# Corner exponent of the primary current distribution

## Result

A flat electrode and a flat insulator meet along a straight line. The angle between them, measured through the electrolyte, is $\beta$, with $0<\beta\le 2\pi$. In the primary current distribution the current density on the electrode at distance $r$ from the line is

$$
i(r)=\frac{\kappa p\,b_0}{R}\left(\frac{r}{R}\right)^{p-1}\left[1+O\!\left((r/R)^{2p}\right)\right],\qquad p=\frac{\pi}{2\beta},\qquad b_0\neq 0 .
$$

The corner exponent is therefore

$$
p-1=\frac{\pi}{2\beta}-1 .
$$

Here $\kappa$ is the conductivity of the electrolyte and $R$ is the radius of a sector around the corner in which both sides are straight. The amplitude $b_0$, a voltage, carries the influence of the rest of the cell.

With $b_0\ne0$ there are three cases as $r\to0$:

- For $\beta>\pi/2$ the current density diverges.
- For $\beta=\pi/2$ it tends to a finite, nonzero value.
- For $\beta<\pi/2$ it vanishes.

| $\beta$ | $\pi/6$ | $\pi/3$ | $\pi/2$ | $2\pi/3$ | $\pi$ | $3\pi/2$ | $2\pi$ |
|---|---|---|---|---|---|---|---|
| exponent of $r$ | $2$ | $1/2$ | $0$ | $-1/4$ | $-1/2$ | $-2/3$ | $-3/4$ |

Since $p>0$, the current per unit length of the line that enters the strip $0<r<a$ is finite even where the current density diverges. For the leading term,

$$
\int_0^a i\,dr=\frac{a\,i(a)}{p},
$$

so the mean current density of the strip is $i(a)/p$.

Towards the corner the lines for $\beta>\pi/2$ rise, the line for $\beta=\pi/2$ stays level and the line for $\beta=\pi/3$ falls. Each line shows the leading term of $i(r)$, divided by its value at $r=a$, for one fixed angle $\beta$. Both axes are logarithmic, so the slope of a line is the corner exponent $p-1$.

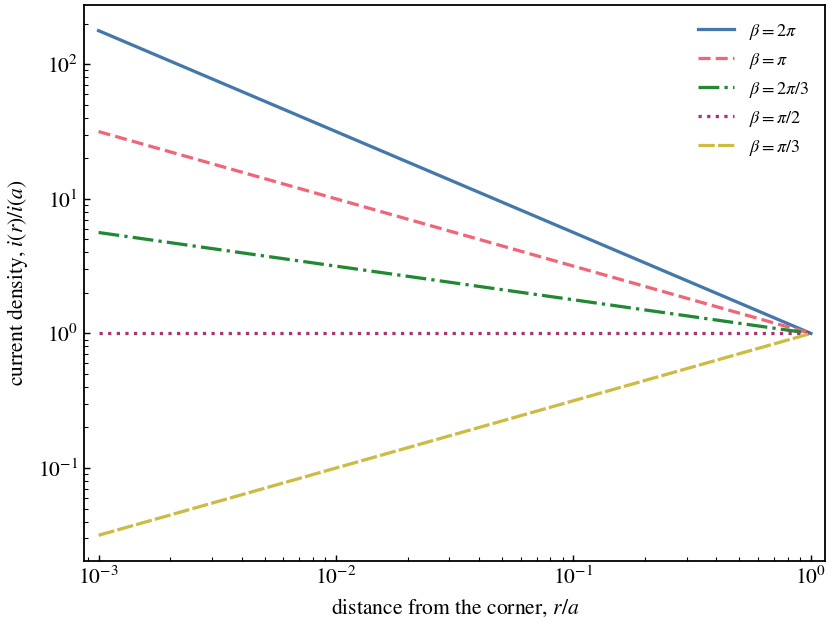

## Conventions and premises

The electrolyte has uniform conductivity, no concentration gradients and no sources of charge. Ohm's law $\mathbf i=-\kappa\nabla\phi$ and conservation of charge, $\nabla\cdot\mathbf i=0$, then give Laplace's equation for the solution potential $\phi$. The electrode is a uniform metal at one potential, and in the primary distribution the overpotentials at its surface are zero, so $\phi$ has one value $\phi_0$ all along the electrode surface. No current crosses the insulator. The potential does not vary along the line of contact.

Write $u=\phi-\phi_0$ and use polar coordinates about the corner, with the electrode at $\theta=0$ and the insulator at $\theta=\beta$. The problem in the sector $0<r<R$ is

$$
u_{rr}+\frac{u_r}{r}+\frac{u_{\theta\theta}}{r^2}=0,\qquad u(r,0)=0,\qquad u_\theta(r,\beta)=0,\qquad |u|\le M .
$$

The last condition states that the potential is bounded. Current density is counted positive when it flows from the electrolyte into the electrode, which is the direction of metal deposition:

$$
i(r)=\frac{\kappa}{r}\,u_\theta(r,0).
$$

If $u>0$ throughout the open sector, as at a cathode whose surroundings all lie at higher solution potential, then $b_0>0$. Both derivations below prove this.

## Undercut wall in a model cell

An insulating wall leans out over a flat electrode, and electrolyte fills the wedge between them. The electrode is assumed to be a uniform metal at one potential, with zero overpotentials at its surface, as the premises require. The angle at the foot of the wall is 60°, or $\beta=\pi/3$. Then $p=3/2$ and

$$
i(r)\propto r^{1/2}.
$$

The current density vanishes at the foot. In the leading law, a point four times closer to the foot receives half the current density.

For numbers, take a model sector of assumed radius $R=$ 200 mm, whose circular arc is assumed to lie at a uniform solution potential $V$ above that at the electrode. The current density at $a=$ 40 mm from the foot is given as 100 A/m². The closed solution proved further below yields

$$
\frac{i(r)}{i(a)}=\left(\frac ra\right)^{1/2}\frac{1-(a/R)^3}{1-(r/R)^3},
$$

in which $V$ and $\kappa$ have cancelled. The leading law keeps the square root alone.

| $r$ (mm) | leading law (A/m²) | closed model (A/m²) |
|---|---|---|
| 1 | 15.8 | 15.7 |
| 4 | 31.6 | 31.4 |
| 10 | 50 | 49.6 |
| 20 | 70.7 | 70.2 |

For $0<r<a$ the quotient of the two columns lies between $1-(a/R)^3$ and 1, so they differ by less than 0.80 % of the leading value. By the leading law the mean current density over the strip from the foot to $a$ is $2i(a)/3$, or 66.7 A/m².

## First derivation: projection on angular modes

**Angular modes.** Consider $f''=-\lambda f$ on $0<\theta<\beta$ with $f(0)=0$ and $f'(\beta)=0$.

- For $\lambda=0$, the first condition leaves $f=C\theta$, and the second gives $C=0$.
- For $\lambda=-\mu^2<0$, it leaves $f=C\sinh\mu\theta$, and $\mu C\cosh\mu\beta=0$ again gives $C=0$.
- For $\lambda=\nu^2>0$, it leaves $f=C\sin\nu\theta$, and the second condition requires $\cos\nu\beta=0$.

The modes are therefore $\sin\nu_n\theta$ with

$$
\nu_n=\frac{(2n+1)\pi}{2\beta}=(2n+1)p,\qquad n=0,1,2,\dots
$$

They are the eigenfunctions of a regular Sturm–Liouville problem. Hence they are orthogonal and complete on $0<\theta<\beta$, and $\int_0^\beta\sin^2\nu_n\theta\,d\theta=\beta/2$.

**Radial equation.** Define the projections

$$
c_n(r)=\frac2\beta\int_0^\beta u(r,\theta)\sin\nu_n\theta\,d\theta .
$$

Laplace's equation gives

$$
c_n''+\frac{c_n'}{r}=-\frac{2}{\beta r^2}\int_0^\beta u_{\theta\theta}\sin\nu_n\theta\,d\theta .
$$

Two integrations by parts turn the integral into

$$
\Big[u_\theta\sin\nu_n\theta\Big]_0^\beta-\nu_n\Big[u\cos\nu_n\theta\Big]_0^\beta-\nu_n^2\int_0^\beta u\sin\nu_n\theta\,d\theta .
$$

The first bracket vanishes because $u_\theta=0$ at $\beta$ and the sine is zero at $0$. The second vanishes because $\cos\nu_n\beta=0$ and $u=0$ at $\theta=0$. What remains is

$$
c_n''+\frac{c_n'}{r}-\frac{\nu_n^2}{r^2}c_n=0 ,
$$

with the general solution $c_n=\alpha r^{\nu_n}+\gamma r^{-\nu_n}$.

**Selection by boundedness.** From $|u|\le M$ follows $|c_n|\le2M$ for all $r<R$. The term $r^{-\nu_n}$ is unbounded as $r\to0$, so $\gamma=0$. Write $c_n=b_n(r/R)^{\nu_n}$. Letting $r\to R$ gives $|b_n|\le2M$. By completeness,

$$
u(r,\theta)=\sum_{n=0}^\infty b_n\left(\frac rR\right)^{\nu_n}\sin\nu_n\theta .
$$

**Current density.** Let $s=(r/R)^p$. On any range $0<r\le r_0<R$ the terms of the series and of its $\theta$-derivative are bounded by a linear factor in $n$ times a geometric sequence. The series may thus be differentiated term by term:

$$
i(r)=\frac{\kappa p}{r}\sum_{n=0}^\infty(2n+1)\,b_n\,s^{2n+1}.
$$

The term $n=0$ is $(\kappa p\,b_0/R)(r/R)^{p-1}$. The sum of the others is at most

$$
\frac{2\kappa pM}{r}\sum_{n=1}^\infty(2n+1)s^{2n+1}=\frac{2\kappa pM}{r}\,\frac{s^3(3-s^2)}{(1-s^2)^2}
$$

in magnitude. Relative to the leading term, which is proportional to $s/r$, this is of order $s^2=(r/R)^{2p}$. This proves the result.

**Amplitude.** The definition of $c_0$ gives, for every $r<R$,

$$
b_0=\frac2\beta\left(\frac Rr\right)^p\int_0^\beta u(r,\theta)\sin p\theta\,d\theta .
$$

Since $0<p\theta<\pi/2$ inside the sector, the weight $\sin p\theta$ is positive there. Hence $u>0$ implies $b_0>0$.

If $b_0=0$ and $b_m$ is the first nonzero coefficient, the same series gives the exponent $(2m+1)p-1$ instead of $p-1$.

## Second derivation: conformal map and reflection

**Opening the wedge to a quadrant.** Let $z=re^{i\theta}$ and

$$
\zeta=\left(\frac zR\right)^p=\rho e^{i\vartheta},\qquad \rho=\left(\frac rR\right)^p,\qquad \vartheta=p\theta=\frac{\pi\theta}{2\beta}.
$$

In this section the letter $i$ in exponents and in complex sums is the imaginary unit, while $i(r)$ remains the current density. The map carries the open sector one-to-one onto the quarter disc $0<\rho<1$, $0<\vartheta<\pi/2$. It is analytic with nonzero derivative there and on the straight sides away from the corner, so $U(\zeta)=u(z)$ is harmonic. The electrode becomes the segment $0<\zeta<1$ of the real axis, where $U=0$. The insulator becomes a segment of the imaginary axis. The map preserves angles there, so the normal derivative of $U$ vanishes on that segment.

**Removing the boundaries.** Extend $U$ evenly across the imaginary axis by $U(-\bar\zeta)=U(\zeta)$. The zero normal derivative makes the extension harmonic in the upper half disc. It vanishes on the real axis on both sides of $\zeta=0$. Extend it next oddly across the real axis by $U(\bar\zeta)=-U(\zeta)$. By the Schwarz reflection principle the result is harmonic in the whole disc without its centre.

The extended function is still bounded by $M$. A bounded harmonic function has a removable singularity at an isolated point, so $U$ is harmonic at the centre too. The corner has disappeared from the problem in $\zeta$.

**Power series.** A harmonic function in the disc that is odd in $\vartheta$ has the form

$$
U=\sum_{k=1}^\infty a_k\rho^k\sin k\vartheta=\operatorname{Im}G(\zeta),\qquad G(\zeta)=\sum_{k=1}^\infty a_k\zeta^k,
$$

with real $a_k$. Reflection in the imaginary axis replaces $\vartheta$ by $\pi-\vartheta$, and

$$
\sin k(\pi-\vartheta)=(-1)^{k+1}\sin k\vartheta .
$$

Evenness under this reflection removes all even $k$. Thus $G=a_1\zeta+a_3\zeta^3+\dots$

**Return to the wedge.** Put $W(z)=G(\zeta(z))$, so that $u=\operatorname{Im}W$. With $z=x+iy$, the Cauchy–Riemann equations give $W'(z)=u_y+i\,u_x$. On the electrode, $y=0$ and $u_x=0$, and $u_y$ is the derivative along the normal into the electrolyte. Therefore

$$
i(r)=\kappa W'(r)=\kappa\,G'(\zeta)\frac{d\zeta}{dr}
=\frac{\kappa p}{R}\left(\frac rR\right)^{p-1}\left[a_1+3a_3\left(\frac rR\right)^{2p}+\dots\right].
$$

The exponent $p-1$ is that of the derivative of the map. The amplitude is $b_0=a_1$.

**Sign of the amplitude.** Let $u>0$ in the open sector. Then some $a_k$ is nonzero. Suppose the first nonzero one had odd $k\ge3$. Near the centre $U$ would have the sign of $a_k\sin k\vartheta$. This sine is positive for $0<\vartheta<\pi/k$ and negative just beyond $\pi/k$, and $\pi/k\le\pi/3$ lies inside the quadrant. So $U$ would take both signs, against the premise. Hence $k=1$, and positivity of $U$ gives $a_1>0$.

## Closed solution for the model sector

Let the arc $r=R$ lie at $u=V$, with $0<u<V$ inside. This fixes all coefficients and lets the two routes be compared in full.

**By modes.** Letting $r\to R$ in the projection gives

$$
b_n=\frac{2V}{\beta}\int_0^\beta\sin\nu_n\theta\,d\theta=\frac{2V}{\beta\nu_n}=\frac{4V}{(2n+1)\pi}.
$$

The factor $2n+1$ cancels in the current series, which becomes geometric:

$$
i(r)=\frac{2\kappa V}{\beta r}\sum_{n=0}^\infty s^{2n+1}=\frac{2\kappa V}{\beta R}\,\frac{(r/R)^{p-1}}{1-(r/R)^{2p}} .
$$

**By the map.** In the quarter disc take

$$
G=\frac{2V}{\pi}\ln\frac{1+\zeta}{1-\zeta},\qquad
U=\frac{2V}{\pi}\arctan\frac{2\rho\sin\vartheta}{1-\rho^2}.
$$

This $U$ is zero at $\vartheta=0$, has $U_\vartheta=0$ at $\vartheta=\pi/2$, and tends to $V$ as $\rho\to1$ with $\vartheta>0$. It thus meets every boundary condition. From

$$
G'(\zeta)=\frac{4V}{\pi(1-\zeta^2)}
$$

and $d\zeta/dr=(p/R)(r/R)^{p-1}$, with $p=\pi/(2\beta)$, the same $i(r)$ follows. At $\beta=\pi/3$ its quotient at $r$ and $a$ is the formula used for the undercut wall.

## What each route assumes

**Both routes** assume:

- uniform conductivity and no concentration gradients, which give Laplace's equation;
- a uniform solution potential along the electrode and zero normal current at the insulator;
- straight sides within the radius $R$ and no variation along the line of contact;
- a bounded potential, which excludes the singular solutions at the corner;
- a nonzero first coefficient, for which $u>0$ in the sector is sufficient.

**The projection on modes** assumes further that $u$ has continuous second derivatives up to the straight sides for $0<r<R$, so that the integrations by parts hold. It uses the completeness theorem for a regular Sturm–Liouville problem. Boundedness enters through the choice between $r^{\nu_n}$ and $r^{-\nu_n}$.

**The conformal map** assumes that $u$ is continuous up to the electrode and has continuous first derivatives up to the insulator, away from the corner. It uses the invariance of Laplace's equation under analytic maps of the plane, the reflection principle and the theorem on removable singularities. Boundedness enters through that last theorem. No completeness of angular modes in the wedge is needed, since the series is the expansion of a harmonic function about an interior point of a disc.